# A size-consistent local-energy cutoff in diffusion Monte Carlo

Diffusion Monte Carlo (DMC) lowers the energy of a trial wave function by giving more weight to walkers that pass through regions of low local energy. A cutoff on the local energy bounds these weights and so changes the energy that is gained. We calculate the fraction of the gain that survives the cutoff, to first order in the weights, and deduce how the cutoff has to grow with the number of electrons. At each **Predict**, work out an answer before reading on.

## 1. What the weights do

We use Hartree atomic units, with energies in hartree (Ha) and imaginary times in inverse hartree. The Hamiltonian of $N$ electrons is $H=-\tfrac12\nabla^2+V$, where $\nabla$ acts on all their coordinates. A real trial function $\Psi_T$ defines the local energy and the drift velocity,

$$E_L=\frac{H\Psi_T}{\Psi_T},\qquad \mathbf v=\frac{\nabla\Psi_T}{\Psi_T}.$$

Let $\Phi$ vanish on the nodes of $\Psi_T$ and evolve by $\partial_t\Phi=-(H-E_T)\Phi$, with a constant reference energy $E_T$. For the walker density $p=\Psi_T\Phi$, the product rule gives

$$\tfrac12\nabla^2p-\nabla\cdot(\mathbf vp)=\tfrac12\Psi_T\nabla^2\Phi-\tfrac12\Phi\nabla^2\Psi_T .$$

Substituting $\tfrac12\nabla^2\Psi_T=(V-E_L)\Psi_T$ and the evolution equation of $\Phi$, we obtain

$$\partial_tp=\tfrac12\nabla^2p-\nabla\cdot(\mathbf vp)-(E_L-E_T)\,p. \tag{1}$$

The first two terms on the right move the walkers by diffusion and drift. The last term multiplies the weight of a walker by $\exp[-\int(E_L-E_T)\,dt]$. Branching replaces a walker by a number of copies whose mean is this weight, so it has the same effect on the averages of an infinite population.

> **Predict.** Which energy results if the last term of Eq. (1) is switched off?

The flux $\mathbf vp-\tfrac12\nabla p$ vanishes for $p=\Psi_T^2$, so this density is stationary. The mean of $E_L$ over it is the energy $E_V$ of variational Monte Carlo (VMC). The whole difference between DMC and VMC therefore comes from the weights.

## 2. The cutoff and the premises

Write $\delta=E_L-E_V$. Clipping at $E_{\rm cut}>0$ replaces $\delta$ in the weight by

$$f(\delta)=\begin{cases}-E_{\rm cut},&\delta<-E_{\rm cut},\\ \delta,&|\delta|\le E_{\rm cut},\\ E_{\rm cut},&\delta>E_{\rm cut}.\end{cases}$$

Consider a path of $M$ time steps of length $\tau$. We number its points backwards, so that $\delta_0$ is the present value and $\delta_k$ the value $k$ steps earlier. With the trapezoidal rule for the time integral, the weight is

$$W=\exp\Big[-\lambda\sum_{k=0}^{M}\tau_kf(\delta_k)\Big], \tag{2}$$

where $\tau_k=\tau/2$ at the two ends and $\tau_k=\tau$ otherwise. The parameter $\lambda$ counts orders in the weights: $\lambda=0$ is VMC and $\lambda=1$ is DMC. A factor that contains $E_T-E_V$ has been dropped, because it is the same for all paths and cancels from normalised averages.

The derivation rests on three premises.

**P1. Sampling.** The population is infinite, and the unweighted walk is stationary with a density proportional to $\Psi_T^2$ at the time step used. Angle brackets denote averages over this walk. The energy is the weighted mean of the unclipped local energy at the end of the path:

$$E(\lambda)-E_V=\frac{\langle\delta_0W\rangle}{\langle W\rangle}. \tag{3}$$

**P2. Gaussian fluctuations.** The $\delta_k$ are jointly Gaussian, with zero mean and

$$\langle\delta_j\delta_k\rangle=\sigma^2\rho_{|j-k|},\qquad \sigma^2=N\sigma_1^2,\qquad \rho_0=1 .$$

The variance per electron $\sigma_1^2$ and the correlation coefficients $\rho_k$ do not depend on $N$. This is the scaling of a system of independent, identical fragments, whose covariances add. The sum of the $|\rho_k|$ converges, and the memory time

$$T=\lim_{M\to\infty}\sum_{k=0}^M\tau_k\rho_k=\tau\Big(\frac12+\sum_{k=1}^\infty\rho_k\Big) \tag{4}$$

is positive. Since $\sigma_1$ is fixed by $\Psi_T$ and $H$, it does not depend on $\tau$.

**P3. Linear response.** The clipped energy is evaluated to first order in $\lambda$. We call $-dE/d\lambda$ at $\lambda=0$ the *mean branching response*. After calculating it we let $M\to\infty$ and set $\lambda=1$.

## 3. The gain without a cutoff

> **Predict.** The fluctuations of $E_L$ grow as $\sqrt N$. Does the energy gained by the weights grow as $\sqrt N$ or as $N$?

Without clipping, $W=e^{-\lambda S}$ with $S=\sum_k\tau_k\delta_k$. By P2 the variables $\delta_0$ and $S$ are jointly Gaussian. Any Gaussian variable $X$ of zero mean obeys $\langle e^X\rangle=e^{\langle X^2\rangle/2}$. Taking $X=u\delta_0-\lambda S$, with an auxiliary number $u$, gives

$$\ln\big\langle e^{u\delta_0-\lambda S}\big\rangle=\tfrac12u^2\sigma^2-u\lambda\langle\delta_0S\rangle+\tfrac12\lambda^2\langle S^2\rangle .$$

The derivative of the left side at $u=0$ is the ratio in Eq. (3). Differentiating the right side as well, we find

$$E(\lambda)-E_V=-\lambda\langle\delta_0S\rangle=-\lambda\sigma^2\sum_k\tau_k\rho_k .$$

There are no higher powers of $\lambda$, so P3 was not needed here. For a long path and $\lambda=1$, the gain $E_V-E$ is

$$\Delta_0=N\sigma_1^2T. \tag{5}$$

It is proportional to $N$ because it contains two fluctuations: one sets the weight, and the other is measured. We use $\Delta_0$, taken at the same time step, as the reference for the clipped calculation.

## 4. The gain with a cutoff

Expand Eq. (2) as $W=1-\lambda\sum_k\tau_kf(\delta_k)+O(\lambda^2)$ and insert it in Eq. (3). Because $\langle\delta_0\rangle=0$, the numerator starts at order $\lambda$, and the denominator can be replaced by 1 at this order:

$$-\frac{dE}{d\lambda}\bigg|_{\lambda=0}=\sum_k\tau_k\,\langle\delta_0f(\delta_k)\rangle. \tag{6}$$

> **Predict.** Each term involves two different times. Does clipping change the dependence on the lag $k$, or does it multiply all terms by one factor?

Define $\eta=\delta_0-\rho_k\delta_k$. It has zero mean, and $\langle\eta\,\delta_k\rangle=\sigma^2\rho_k-\rho_k\sigma^2=0$. Jointly Gaussian variables that are uncorrelated are independent, so $\langle\eta f(\delta_k)\rangle=0$. Hence

$$\langle\delta_0f(\delta_k)\rangle=\rho_k\,\langle\delta f(\delta)\rangle. \tag{7}$$

The dependence on the lag is unchanged, and a single average at one time remains.

> **Predict.** The Gaussian density $P(\delta)=e^{-\delta^2/2\sigma^2}/(\sigma\sqrt{2\pi})$ satisfies $\delta P=-\sigma^2P'$. What does an integration by parts make of $\langle\delta f(\delta)\rangle$?

The function $f$ is continuous and bounded, so there are no boundary terms, either at its kinks or at infinity. Its slope is 1 inside the window $|\delta|<E_{\rm cut}$ and 0 outside. Therefore

$$\langle\delta f(\delta)\rangle=-\sigma^2\int_{-\infty}^{\infty}fP'\,d\delta=\sigma^2\int_{-\infty}^{\infty}f'P\,d\delta=\sigma^2\int_{-E_{\rm cut}}^{E_{\rm cut}}P\,d\delta .$$

Substitute $\delta=\sqrt2\,\sigma y$ and use the definition $\operatorname{erf}x=(2/\sqrt\pi)\int_0^xe^{-y^2}dy$. The result is $\langle\delta f(\delta)\rangle=\kappa\sigma^2$, with

$$\boxed{\;\kappa=\operatorname{erf}\!\left(\frac{E_{\rm cut}}{\sigma_1\sqrt{2N}}\right).\;} \tag{8}$$

By Eqs. (6) and (7), clipping multiplies the mean branching response by $\kappa$. Under P3, the gain $\Delta$ and the cutoff bias $B$ are

$$\Delta=\kappa N\sigma_1^2T,\qquad B=\Delta_0-\Delta=(1-\kappa)N\sigma_1^2T. \tag{9}$$

Since $0<\kappa<1$, this energy lies between the unclipped DMC energy and the VMC energy.

> **Predict.** The factor $\kappa$ equals the probability that a local energy lies inside the window. Do the clipped values then contribute nothing?

They do contribute. Integrating the two regions separately gives

$$\int_{|\delta|<E_{\rm cut}}\delta^2P\,d\delta=\kappa\sigma^2-2\sigma^2E_{\rm cut}P(E_{\rm cut}),$$

$$2E_{\rm cut}\int_{E_{\rm cut}}^\infty\delta P\,d\delta=2\sigma^2E_{\rm cut}P(E_{\rm cut}).$$

The tails supply the amount by which the interior falls short of $\kappa\sigma^2$.

Equation (8) also holds for a window centred on $E(\lambda)$ instead of $E_V$. The centre then moves by an amount of order $\lambda$. The slope of $f$ is at most 1, so the exponent in Eq. (2) changes at order $\lambda^2$, and the response is unaffected.

## 5. A cutoff that does not grow with the system

Take $E_{\rm cut}=\gamma/\sqrt\tau$ with $\gamma=2\ \mathrm{Ha}^{1/2}$, the same for every $N$. We call this the fixed rule. Equation (8) becomes

$$\kappa_{\rm fixed}=\operatorname{erf}\sqrt{\frac{N_*}{N}},\qquad N_*=\frac{\gamma^2}{2\sigma_1^2\tau}. \tag{10}$$

> **Predict.** What happens to the gain per electron as $N\to\infty$ at a given time step?

The distribution broadens while the window keeps its width. For small arguments $\operatorname{erf}x\simeq2x/\sqrt\pi$, so for $N\gg N_*$

$$\kappa_{\rm fixed}\simeq2\sqrt{\frac{N_*}{\pi N}},\qquad \frac{\Delta}{N}\simeq\sqrt{\frac2\pi}\,\frac{E_{\rm cut}\sigma_1T}{\sqrt N}\longrightarrow0 .$$

The total gain grows as $\sqrt N$, and **the DMC energy per electron tends to the VMC value**. At a given $N$, on the other hand, $\kappa_{\rm fixed}\to1$ as $\tau\to0$, so the two limits do not commute. Equation (10) depends on the product $N\tau$. Keeping $\kappa_{\rm fixed}$ constant therefore requires $\tau\propto1/N$.

For a given projection time $\beta=M\tau$, the approach to VMC also follows without P3. At $\lambda=1$ every weight lies between $e^{-\beta E_{\rm cut}}$ and $e^{\beta E_{\rm cut}}$. With $\langle|\delta_0|\rangle=\sigma\sqrt{2/\pi}$, Eq. (3) gives

$$\frac{|E-E_V|}{N}\le e^{2\beta E_{\rm cut}}\,\sigma_1\sqrt{\frac{2}{\pi N}},$$

which vanishes as $N\to\infty$.

A method is *size consistent* if the energy of non-interacting fragments, treated together, equals the sum of their separate energies. For this comparison we take a product trial function, independent walks for the fragments and a common time step.

> **Predict.** Two identical fragments of $N$ electrons each are treated together under the fixed rule. Do they appear to attract or to repel?

Their VMC energies add, and so do their unclipped gains. By Eq. (9), what remains is

$$E_{2N}-2E_N=2N\sigma_1^2T\,\big[\kappa(N)-\kappa(2N)\big]. \tag{11}$$

Since $\kappa_{\rm fixed}$ decreases with $N$, this is positive. The pair lies above the sum of its parts, as if the fragments repelled each other, although they do not interact.

## 6. The size-consistent cutoff

> **Predict.** How must $E_{\rm cut}$ depend on $N$ for the energy of any number of identical fragments to be additive?

Additivity requires the same $\kappa$ for any number of copies. The error function is strictly increasing, so its argument in Eq. (8) must be independent of $N$. This forces

$$E_{\rm cut}=\sqrt N\,g(\tau).$$

We place two conditions on the function $g$. First, the bias should vanish as $\tau\to0$, which requires $g\to\infty$. Second, the bounds $e^{\pm\tau E_{\rm cut}}$ on the weight of one step should tend to 1 at a given $N$, which requires $\tau g\to0$. A power $g\propto\tau^{-s}$ meets both conditions if $0<s<1$. We choose $s=1/2$, the exponent of the fixed rule, and obtain the scaled rule

$$\boxed{\;E_{\rm cut}=\alpha\sqrt{\frac N\tau},\qquad\kappa_{\rm scaled}=\operatorname{erf}\!\left(\frac{\alpha}{\sigma_1\sqrt{2\tau}}\right).\;} \tag{12}$$

Here $\alpha$ is a positive constant with the unit $\mathrm{Ha}^{1/2}$. Under P1 to P3, the factor and the bias per electron are independent of $N$, and the difference in Eq. (11) is zero.

> **Predict.** Does $1-\kappa_{\rm scaled}$ vanish as $\sqrt\tau$, as $\tau$, or faster?

For $y\ge x>0$ we have $y/x\ge1$, so

$$1-\operatorname{erf}x=\frac2{\sqrt\pi}\int_x^\infty e^{-y^2}dy\le\frac2{\sqrt\pi}\int_x^\infty\frac yx\,e^{-y^2}dy=\frac{e^{-x^2}}{x\sqrt\pi}.$$

Inserting the argument from Eq. (12) gives

$$1-\kappa_{\rm scaled}\le\frac{\sigma_1}{\alpha}\sqrt{\frac{2\tau}{\pi}}\;\exp\!\left(-\frac{\alpha^2}{2\sigma_1^2\tau}\right). \tag{13}$$

Thus $\kappa_{\rm scaled}\to1$ faster than any power of $\tau$, and the same bound holds for every $N$.

Now let two fragments $a$ and $b$ have different variances per electron. Their covariances add, so the unclipped gain of the pair is $\Delta_{0,a}+\Delta_{0,b}$, and Eq. (9) gives

$$E_{ab}-E_a-E_b=(\kappa_a-\kappa_{ab})\Delta_{0,a}+(\kappa_b-\kappa_{ab})\Delta_{0,b}.$$

The variance per electron of the pair is the electron-weighted mean of the two separate values, so $\kappa_{ab}$ lies between $\kappa_a$ and $\kappa_b$. The error in additivity therefore vanishes when the two variances per electron are equal. Otherwise its magnitude is at most $(1-\kappa_{\min})(\Delta_{0,a}+\Delta_{0,b})$, where $\kappa_{\min}$ is the smaller factor. Equation (13), with the larger $\sigma_1$, bounds $1-\kappa_{\min}$.

## 7. Illustration: model silicon supercells

Consider supercells of 16, 54, 128 and 250 silicon atoms, described by a model that obeys P1 to P3. We assume 4 valence electrons per atom and assume $\sigma_1$ = 0.2 Ha. We also assume an exponential correlation, $\rho_k=r^k$ with $r=e^{-\tau/t_c}$ and $t_c$ = 0.05 $\mathrm{Ha}^{-1}$. The numbers below are first-order results of this model, not properties of silicon.

Choose the time step $\tau$ = 0.05 $\mathrm{Ha}^{-1}$ and $\alpha$ = 0.2 $\mathrm{Ha}^{1/2}$. The geometric series in Eq. (4) gives

$$T=\tau\Big(\frac12+\frac r{1-r}\Big)=\frac\tau2\coth\frac{\tau}{2t_c},$$

which is 0.0541 $\mathrm{Ha}^{-1}$. By Eq. (5), the unclipped gain is 236 meV per atom in every cell. The fixed rule has $E_{\rm cut}$ = 8.94 Ha and $N_*$ = 1000.

> **Predict.** The two cutoffs coincide at $N=\gamma^2/\alpha^2$, here 100 electrons. In which cells does the fixed rule give the larger bias?

It does so in the three larger cells, where its window is the narrower one. Equations (8) and (9) give the following values.

| Atoms | $N$ | Fixed: $1-\kappa$ | Fixed: bias (meV/atom) | Scaled: $E_{\rm cut}$ (Ha) | Scaled: $1-\kappa$ | Scaled: bias (meV/atom) |
|---|---|---|---|---|---|---|
| 16 | 64 | 2.27 × 10⁻⁸ | 5.34 × 10⁻⁶ | 7.16 | 7.74 × 10⁻⁶ | 0.00182 |
| 54 | 216 | 0.00234 | 0.552 | 13.1 | 7.74 × 10⁻⁶ | 0.00182 |
| 128 | 512 | 0.0481 | 11.3 | 20.2 | 7.74 × 10⁻⁶ | 0.00182 |
| 250 | 1000 | 0.157 | 37.0 | 28.3 | 7.74 × 10⁻⁶ | 0.00182 |

Under the fixed rule, the largest cell loses 15.7 % of its gain over VMC. By Eq. (11), two non-interacting copies of the 54-atom cell lie 0.740 eV above the sum of their separate energies. Under the scaled rule this difference is zero, and the cutoff bias cancels from any difference of energies per atom between the four cells.

To reach the factor of the scaled rule, the fixed rule needs a time step $\tau'$ with $\gamma/\sqrt{\tau'}=\alpha\sqrt{N/\tau}$, that is, $\tau'=\gamma^2\tau/(\alpha^2N)$. For the 250-atom cell this is 0.00500 $\mathrm{Ha}^{-1}$, so the same projection time takes 10 times as many steps.

The surviving fraction of the gain, $\kappa=\Delta/\Delta_0$, falls towards zero as $N$ grows past $N_*$ under the fixed rule, but stays close to 1 at every size under the scaled rule. The curves follow Eqs. (10) and (12) with $\sigma_1$ = 0.2 Ha, $\gamma$ = 2 $\mathrm{Ha}^{1/2}$, $\alpha$ = 0.2 $\mathrm{Ha}^{1/2}$ and $\tau$ = 0.05 $\mathrm{Ha}^{-1}$. A further curve shows the fixed rule at $\tau'$ = 0.00500 $\mathrm{Ha}^{-1}$: the shorter step only moves the same decline to systems 10 times as large.

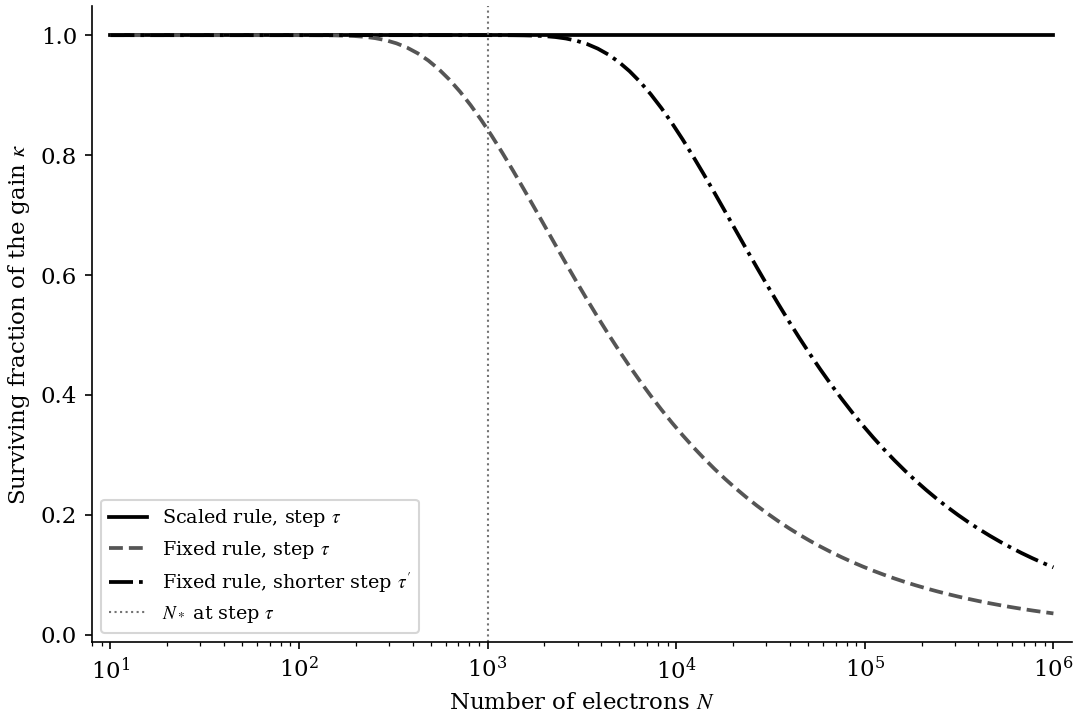

